# Adsorption-induced strain: Bangham's law and solvation pressure

## Conventions

Strain is positive for expansion and is counted from the adsorbent in vacuum at the same temperature. The temperature $T$ is fixed throughout. The adsorbate has chemical potential $\mu$ per molecule, and its vapour is ideal, so that at vapour pressure $P$

$$d\mu = k_BT\,\frac{dP}{P}. \tag{1}$$

The adsorbent is not volatile and does not dissolve the adsorbate. The direct load of the vapour pressure on the outside of the adsorbent is left out of the model. Integrals over $\mu$ start from the empty adsorbent, $P\to0$, where the adsorbed amount is proportional to $P$. By (1) the integrand in $P$ then stays finite at the lower limit.

Two geometries are treated.

**Free wall.** A flat plate of thickness $t$ is isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu$. Both faces adsorb equally. Each carries $\Gamma$ molecules per unit of its actual area and has surface free energy $\gamma$ per unit of actual area. The edges are free and there is no stress across the thickness. The strain $e$ is the linear strain, equal in both in-plane directions.

**Slit pores.** Parallel rigid walls are separated by pores of width $H$, equal to $H_0$ when empty. Walls and pores alternate with period $L$ at $H=H_0$. Elastic links of stiffness $k$ per unit pore area hold neighbouring walls together. Their energy includes the direct forces between the walls of an empty pore. Each pore holds $n(H,\mu)$ molecules per unit pore area, and the pore area is fixed. The strain is that of the stack along its normal, $\varepsilon=(H-H_0)/L$.

In both geometries the strain is calculated to first order in the load that the adsorbate exerts.

## Statements

**A. Wall law.** Let $\Delta$ denote the change from the clean to the covered surface. The surface stress changes by

$$\Delta f=\Delta\gamma+\frac12\left(\frac{\partial\Delta\gamma}{\partial e}\right)_{\mu},\qquad \Delta\gamma=-\int\Gamma\,d\mu, \tag{2}$$

and the wall strains by

$$\varepsilon=-\frac{2(1-\nu)}{Et}\,\Delta f. \tag{3}$$

The factor $\tfrac12$ belongs to the equibiaxial linear strain $e$. With the relative change of area as the variable, it is absent.

**B. Bangham's law.** If $\Gamma$ at given $\mu$ does not depend on strain, then

$$\varepsilon=\frac{2(1-\nu)}{Et}\,\Pi,\qquad \Pi=-\Delta\gamma=k_BT\int_0^P\Gamma\,\frac{dP'}{P'}. \tag{4}$$

Positive $\Gamma$ then gives expansion at every pressure.

**C. Solvation pressure.** The adsorbate in a slit pore pushes the walls apart with the pressure

$$p_s=\int\left(\frac{\partial n}{\partial H}\right)_{\mu}d\mu, \tag{5}$$

and the stack strains by $\varepsilon=p_s/M$, where $M=kL$ is the pore-load modulus.

**D. Filled pores.** Suppose that, from some pressure up to the saturation pressure $P_0$, added pore width fills with liquid of constant molar volume $V_L$. In that range

$$\varepsilon=\varepsilon_{\rm sat}+\frac{RT}{V_LM}\ln\frac{P}{P_0}, \tag{6}$$

where $\varepsilon_{\rm sat}$ is the strain at $P_0$.

**E. Initial contraction.** If $n=k_{\rm H}(H)P$ at low pressure, the stack first contracts when $dk_{\rm H}/dH<0$ at $H_0$, and first expands when $dk_{\rm H}/dH>0$.

## Proof of A and B

**Adsorption lowers the surface free energy.** At fixed $T$ and fixed strain, the surface excess of the grand potential on a face of area $A$ is $\gamma A$. Its derivative with respect to $\mu$ is minus the number of adsorbed molecules, $-\Gamma A$. Hence

$$\left(\frac{\partial\gamma}{\partial\mu}\right)_{e}=-\Gamma .$$

Integration from the clean surface gives the second part of (2).

**Elastic energy of the wall.** For equal in-plane stresses $\sigma$ and no normal stress, Hooke's law reads $e=(\sigma-\nu\sigma)/E$, so $\sigma=Ee/(1-\nu)$. Two directions do work, and the energy per volume is

$$\int_0^e 2\sigma\,de'=\frac{E e^2}{1-\nu}.$$

**Equilibrium.** Here $e$ is counted from the state in which the bulk of the wall is free of stress. A face of initial area $A_0$ has actual area $A_0(1+e)^2$. Per unit initial area, the wall with its two faces has the energy

$$w(e)=\frac{Et}{1-\nu}\,e^2+2(1+e)^2\gamma(e,\mu).$$

Setting $dw/de=0$ gives

$$\frac{2Et}{1-\nu}\,e+4(1+e)\gamma+2(1+e)^2\frac{\partial\gamma}{\partial e}=0 .$$

To first order in the surface terms, these are evaluated at $e=0$:

$$e=-\frac{2(1-\nu)}{Et}\,f,\qquad f=\gamma+\frac12\frac{\partial\gamma}{\partial e}. \tag{7}$$

The clean wall obeys (7) with its own $f$. Subtracting its strain from that of the covered wall gives (3), with $\Delta f$ as in (2).

**Bangham's case.** If $\Gamma(\mu)$ is independent of $e$, so is $\Delta\gamma$. The derivative in (2) vanishes and $\Delta f=\Delta\gamma=-\Pi$. Equation (3) becomes (4), and (1) converts the integral to pressure. ∎

**What the strain derivative can do.** Let $N=\Gamma A$ be the number of molecules on a face. At $e=0$, $dA/A=2\,de$, so

$$\left(\frac{\partial N}{\partial A}\right)_{\mu}=\Gamma+\frac12\left(\frac{\partial\Gamma}{\partial e}\right)_{\mu},\qquad
\Delta f=-\int\left(\frac{\partial N}{\partial A}\right)_{\mu}d\mu. \tag{8}$$

The strain thus depends on how many molecules a face gains when it is stretched at constant $\mu$.

Langmuir adsorption on a fixed number of sites shows the difference from Bangham's law. Let there be $\Gamma_m$ sites per area at $e=0$, hence $\Gamma_m(1+e)^{-2}$ per actual area, and let the affinity be $K(e)$. Then

$$\Delta\gamma=-\frac{\Gamma_mk_BT}{(1+e)^2}\ln(1+KP).$$

In (2), differentiating the prefactor gives $+\Gamma_mk_BT\ln(1+KP)$, which cancels $\Delta\gamma$. What remains is

$$\Delta f=-\frac12\,\Gamma_mk_BT\,\frac{KP}{1+KP}\,\frac{d\ln K}{de}.$$

If $K$ does not depend on strain, such a wall does not strain at all, although $\Pi$ is positive. If $K$ falls on stretching, the wall contracts. Bangham's law therefore requires that stretching at constant $\mu$ leave the number of molecules per actual area unchanged.

## Proof of C, D and E

**Solvation pressure.** Let $\omega(H,\mu)$ be the grand potential of the adsorbate per unit pore area, with $\omega=0$ for the empty pore. The adsorbate does the work $p_s\,dH$ per area when the pore widens, so at fixed $T$

$$d\omega=-n\,d\mu-p_s\,dH. \tag{9}$$

Equality of the mixed second derivatives of $\omega$ gives

$$\left(\frac{\partial p_s}{\partial\mu}\right)_{H}=\left(\frac{\partial n}{\partial H}\right)_{\mu}.$$

Since $p_s=0$ in the empty pore, integration over $\mu$ gives (5).

**Strain of the stack.** The links and the adsorbate together have the energy $\tfrac12k(H-H_0)^2+\omega(H,\mu)$ per unit pore area. It is stationary when

$$k(H-H_0)=p_s(H,\mu). \tag{10}$$

To first order in the load, $p_s$ is evaluated at $H_0$. Division by $kL$ gives $\varepsilon=p_s/M$, which completes C.

**Filled pores.** In the range named in D, widening a pore by $dH$ at constant $\mu$ admits $dH/v_L$ molecules per area, where $v_L=V_L/N_A$. Thus $(\partial n/\partial H)_\mu=1/v_L$ there. Integrating from saturation, where $\mu=\mu_0$, down to $\mu$ gives

$$p_s(\mu)=p_s(\mu_0)+\frac{\mu-\mu_0}{v_L}
=p_s(\mu_0)+\frac{RT}{V_L}\ln\frac{P}{P_0},$$

where the last step uses (1). Division by $M$ gives (6). Since the logarithm is negative below saturation, the filled stack shrinks as the pressure is lowered.

**Initial sign.** With $n=k_{\rm H}(H)P$, equations (1) and (5) give

$$p_s=k_BT\int_0^P\frac{dk_{\rm H}}{dH}\,dP'=k_BTP\,\frac{dk_{\rm H}}{dH}.$$

Since $M>0$, the strain has the sign of $dk_{\rm H}/dH$. ∎

## A pore model with contraction followed by expansion

Statements D and E can be joined in one isotherm. Let the pore have $H/v_L$ sites per area, filled according to Langmuir with an affinity $K(H)$ that depends on the width:

$$\omega=-\frac{H}{v_L}\,k_BT\ln\left[1+K(H)P\right]. \tag{11}$$

Write $y=K(H_0)P$ and $s=-d\ln K/d\ln H$ at $H_0$. Equation (9) with (1) gives the adsorbed amount

$$n=-\frac{P}{k_BT}\frac{\partial\omega}{\partial P}=\frac{H}{v_L}\,\frac{KP}{1+KP},$$

so the filled fraction at $H_0$ is $\theta=y/(1+y)$. Differentiating (11) with respect to $H$ gives

$$p_s=\frac{k_BT}{v_L}\left[\ln(1+y)-\frac{s\,y}{1+y}\right]. \tag{12}$$

The first term comes from the additional sites in a wider pore and is positive. The second comes from the change of affinity. It is negative when the affinity falls with width.

**Start.** For small $y$ the bracket is $(1-s)y$ to first order. The stack first contracts if $s>1$. This is the criterion in E, because here $k_{\rm H}=HK/v_L$.

**Largest contraction.** The derivative of the bracket is

$$\frac{d}{dy}\left[\ln(1+y)-\frac{sy}{1+y}\right]=\frac{1+y-s}{(1+y)^2}.$$

For $s>1$ it is negative below $y=s-1$ and positive above. The minimum is therefore at

$$y_{\min}=s-1,\qquad \theta_{\min}=\frac{s-1}{s},\qquad
\varepsilon_{\min}=-\frac{RT}{V_LM}\,(s-1-\ln s). \tag{13}$$

The value is negative because $\ln s<s-1$ for $s>1$.

**Return to zero strain.** Beyond the minimum the bracket rises without bound, so it crosses zero once. With $u=s/(1+y)$, the condition $\ln(1+y)=sy/(1+y)$ becomes $\ln s-\ln u=s-u$, or

$$u\,e^{-u}=s\,e^{-s}.$$

The root $u=s$ is the empty pore. The other root lies below 1 and is $u=-W_0(-se^{-s})$, with $W_0$ the principal branch of the Lambert function. The crossing is at $y_0=s/u-1$.

**Filled pore.** As $y\to\infty$, the bracket minus $\ln y$ tends to $-s$. The strain then follows the logarithmic law (6), with the slope $RT/(V_LM)$ per unit of $\ln P$.

## Illustration: CO₂ in a microporous carbon

A model of CO₂ in a carbon with slit pores is taken at $T=$ 220 K. The parameters of the model are assumed:

- molar volume of the pore liquid $V_L=$ 38 cm³/mol
- pore-load modulus $M=$ 30 GPa
- affinity exponent $s=$ 2.5
- affinity at saturation $K(H_0)P_0=$ 200
- pore fraction of the period $H_0/L=$ 0.5

The pressure scale of (12) is $RT/V_L=$ 48.1 MPa. Equations (12) and (13), with $P/P_0=y/(KP_0)$, give:

| State | $P/P_0$ | $\theta$ | $p_s$ (MPa) | $\varepsilon$ (%) |
|---|---|---|---|---|
| largest contraction | 0.00750 | 0.600 | −28.1 | −0.0937 |
| return to zero strain | 0.0416 | 0.893 | 0 | 0 |
| part of saturation | 0.5 | 0.990 | 103 | 0.343 |
| saturation | 1 | 0.995 | 136 | 0.452 |

The model carbon contracts first, regains its empty length at 4.16 % of the saturation pressure, and is expanded at saturation.

**Check of the filled-pore law.** Starting from the strain at saturation, (6) predicts 0.341 % at $P/P_0=$ 0.5. The full expression (12) gives 0.343 %.

**Check of the first-order step.** Equation (10) can be solved at saturation without replacing $H$ by $H_0$ in $p_s$. With $K\propto H^{-s}$, the strain is 0.448 %, compared with 0.452 % in the table.

**Comparison with Bangham's law.** Consider a separate free elastic wall with assumed $E=$ 100 GPa and $\nu=$ 0.2. Its thickness is $t=L-H_0$, and each face carries half the content of one pore, so $2\Pi=-\omega$. At the pressure of largest contraction, $1+y=s$, and (4) gives

$$\varepsilon=\frac{1-\nu}{E}\,\frac{H_0}{L-H_0}\,\frac{RT}{V_L}\ln s,$$

which is 0.0353 %, an expansion. At the same pressure and content the slit stack has the strain −0.0937 %. The signs differ because Bangham's law takes the adsorbed amount per area as independent of strain, whereas in the slit the amount at constant $\mu$ falls as the pore widens at low pressure.

The relative pressure $P/P_0$ is varied in the plot of both strains, with $T=$ 220 K, $s=$ 2.5, $K(H_0)P_0=$ 200, $H_0/L=$ 0.5 and the values of $V_L$, $M$, $E$ and $\nu$ given above held fixed. The free wall expands at every pressure, while the slit stack contracts first and returns to zero strain at $P/P_0=$ 0.0416. Near saturation the stack is expanded more than the wall.

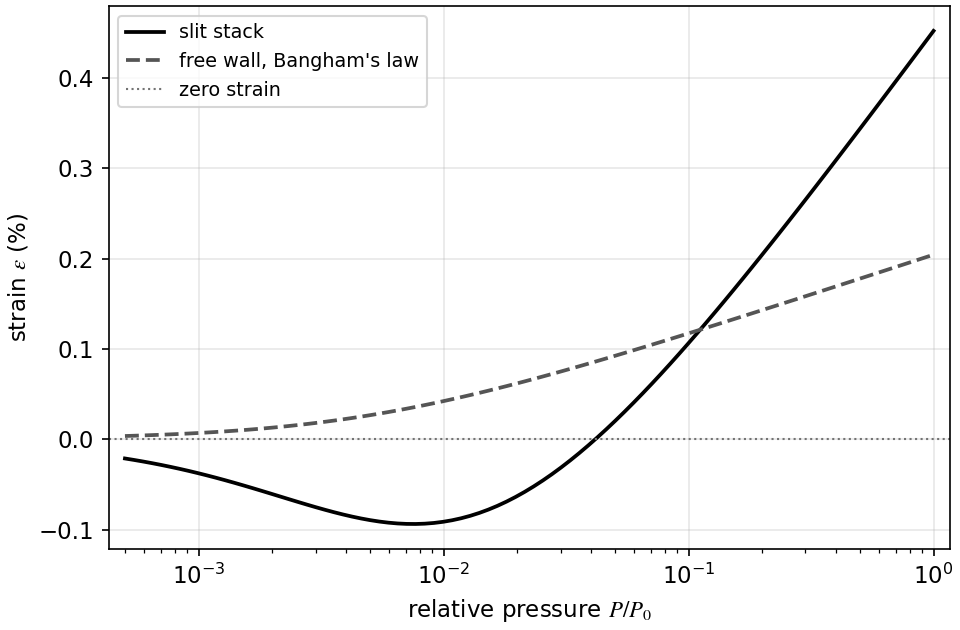

